SHARED LIGANDS AND THE HOPPING OF ON-SITE BIPOLARONS

1. Result and the assumption examined

Holstein-Hubbard lattice, electron hopping t, on-site repulsion U, phonon energy ħω, dimensionless coupling g, polaron shift E_p = g²ħω. Premises: zero temperature, second order in t, Δ = 2E_p − U > 0. Electrons then bind in on-site pairs, which move as hard-core bosons with

t_b = 2t² e^(−2g²) Σ_k (−2g²)^k / [k! (Δ + kħω)]

v = 2t² e^(−2g²) Σ_k (2g²)^k / [k! (Δ + kħω)]

Sums run over k = 0, 1, 2, … The pair Hamiltonian contains −t_b (P_i†P_j + h.c.) per bond, with P_i† = c†_i↑ c†_i↓. Each pair gains −v per empty neighbour site. Two adjacent pairs block one such process each, so their repulsion is 2v.

Assumption examined: every site has its own phonon modes. In a breathing-mode lattice one ligand belongs to two sites.

2. Model with shared ligands

Simple cubic lattice, z = 6 neighbours. One ligand mode on each bond, coupled to n_i − n_j with strength λ: charge on either end pushes the ligand away. Each site may also have a local mode of strength a. All modes have energy ħω.

H_ph = ħω Σ_m [b_m†b_m + Q_m (b_m + b_m†)],  Q_m = Σ_i g_im n_i

Site strength: Σ_m g_im² = a² + zλ² = g².
Neighbour overlap: Σ_m g_im g_jm = −λ² = −ηg², which defines η = λ²/g².

η = 0: separate modes, the assumption above.
η = 1/z: ligand modes alone, a = 0.
Below, η varies at fixed g², U, t and ħω.

3. Where the assumption enters

Apply exp[Σ_m Q_m (b_m† − b_m)]. The phonon part becomes ħω Σ_m (b_m†b_m − Q_m²), and

−ħω Σ_m Q_m² = −E_p Σ_i n_i² + 2ηE_p Σ_⟨ij⟩ n_i n_j

The last term is absent for separate modes. The overlap enters in three places.

(a) Phonon overlap. A hop j → i carries the factor exp[Σ_m d_m (b_m† − b_m)], d_m = g_im − g_jm. Its strength is

x = Σ_m d_m² = 2g²(1 + η)

(b) Energy denominator. One pair in an otherwise empty lattice has energy U − 4E_p. Two electrons on neighbouring sites have −2E_p + 2ηE_p. The difference is

Δ_η = 2E_p(1 + η) − U = xħω − U

(c) Static repulsion. Two adjacent pairs have n_i n_j = 4, hence an energy 8ηE_p relative to separated pairs, at order t⁰.

4. Pair hopping for any η

The modes in one hop combine into a single mode displaced by √x. Both electrons hop in the same direction, so the two phonon matrix elements multiply to e^(−x)(−x)^k/k!. Two spin orders give the factor 2:

t_b(η) = 2t² e^(−x) Σ_k (−x)^k / [k! (Δ_η + kħω)]

The form is unchanged; g² is replaced by g²(1 + η) in both x and Δ_η.

Put δ = Δ_η/ħω and use 1/(δ + k) = ∫₀¹ u^(δ+k−1) du:

t_b(η) = (2t²/ħω) e^(−x) ∫₀¹ u^(δ−1) e^(−xu) du

The integrand is positive, so t_b > 0.

5. First correction

Let x₀ = 2g² and δ₀ = x₀ − U/ħω. Then x = x₀ + ηx₀ and δ = δ₀ + ηx₀. Differentiate ln t_b at η = 0:

ln[t_b(η)/t_b(0)] = −ηC + O(η²)

C = x₀ [1 + ⟨u⟩ + ⟨ln(1/u)⟩]

Averages use the weight u^(δ₀−1) e^(−x₀u) on 0 < u < 1. All three terms are positive, so sharing ligands slows the pair:

• 1: smaller overall phonon overlap;
• ⟨u⟩: stronger cancellation in the alternating sum;
• ⟨ln(1/u)⟩: larger energy denominator.

The second derivative of ln t_b with respect to η is x₀² times the variance of ln u − u. It is not negative. Hence exp(−ηC) is a lower bound on t_b(η)/t_b(0).

6. Strong-coupling check

Take U = 0, so δ = x, and let x → ∞. The exponent x(ln u − u) has its maximum at the end point u = 1, with curvature −x. Half a Gaussian gives

t_b → (2t²/ħω) √(π/2x) e^(−2x)

The exponential is e^(−4g²(1+η)); the first correction to its exponent is −4g²η.

The process in which one electron hops out and returns has weights e^(−x)x^k/k!, with mean x and width √x. For x → ∞ at fixed U/(xħω) < 1, the relative spread of its denominators vanishes. The gain of an isolated pair per empty neighbour tends to

2t² / [4E_p(1 + η) − U]

This has no exponential factor.

7. Size in a model oxide of the BaBiO₃ kind

Assumed parameters: breathing-mode energy ħω = 70 meV, g² = 3, U = 100 meV, t = 50 meV. The lattice is that of section 2 with one pair present and η = 1/6. The numbers belong to this model.

E_p = 210 meV
Δ at η = 0: 320 meV
Δ at η = 1/6: 390 meV

Averages at η = 0: ⟨u⟩ = 0.613, ⟨ln(1/u)⟩ = 0.562, so C = 13.0.

Contributions to ηC:
overall overlap: 1
alternating sum: 0.613
energy denominator: 0.562
total: 2.17

The total exceeds 1. The linear form t_b(0)(1 − ηC) would therefore be negative, although t_b is positive. The correction belongs in the exponent.

The linear form crosses zero at η = 1/C = 0.0766, whereas exp(−ηC) stays positive and nearly coincides with the full expression up to η = 1/6. The curves show t_b(η)/t_b(0) against η, with g² = 3, U = 100 meV and ħω = 70 meV held fixed; t cancels in the ratio.

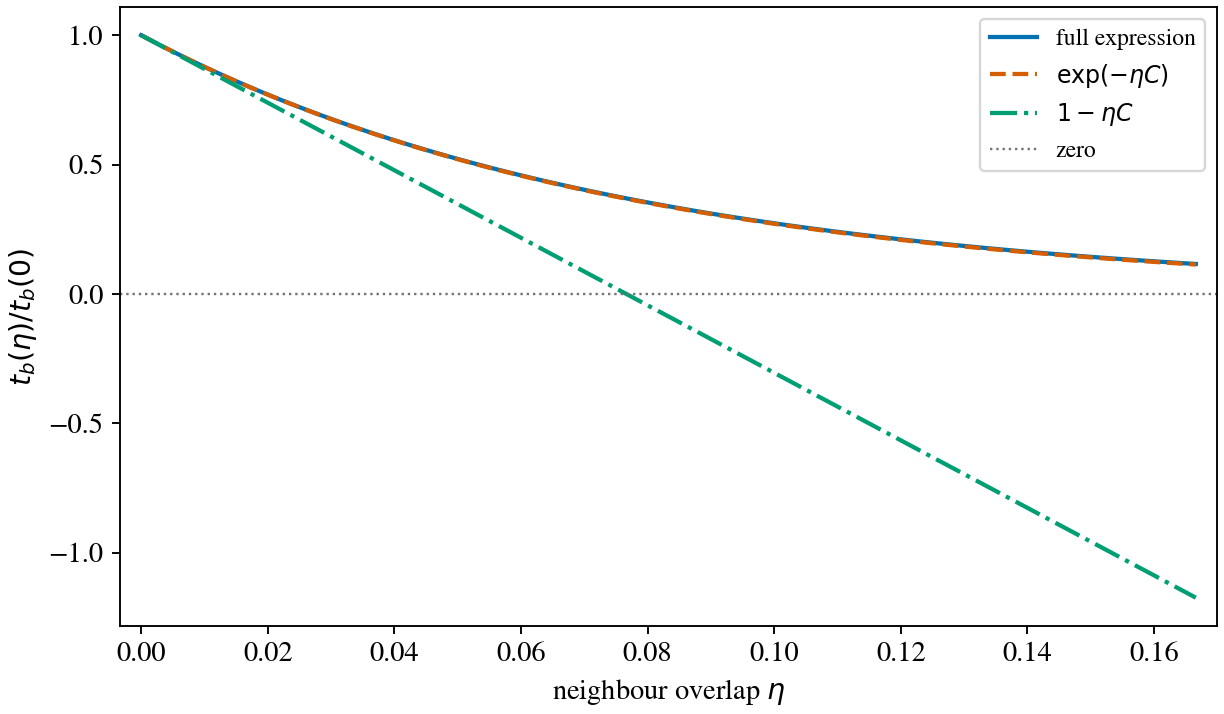

Ratio t_b(η)/t_b(0):

η = 1/12: first correction 0.337, full expression 0.339
η = 1/6: first correction 0.114, full expression 0.116

Absolute values from the full expression:
separate modes: t_b = 4.90 × 10⁻⁷ eV
shared ligands: t_b = 5.68 × 10⁻⁸ eV

Repulsion of adjacent pairs:
separate modes, 2v: 14.3 meV
added static term, 8ηE_p: 280 meV
ratio of added term to 2v: 19.6

In this model, dropping the assumption of separate modes lowers the pair hopping by a factor of 8.63 and adds a repulsion larger than the original 2v. Both changes reduce the ratio of pair hopping to pair repulsion.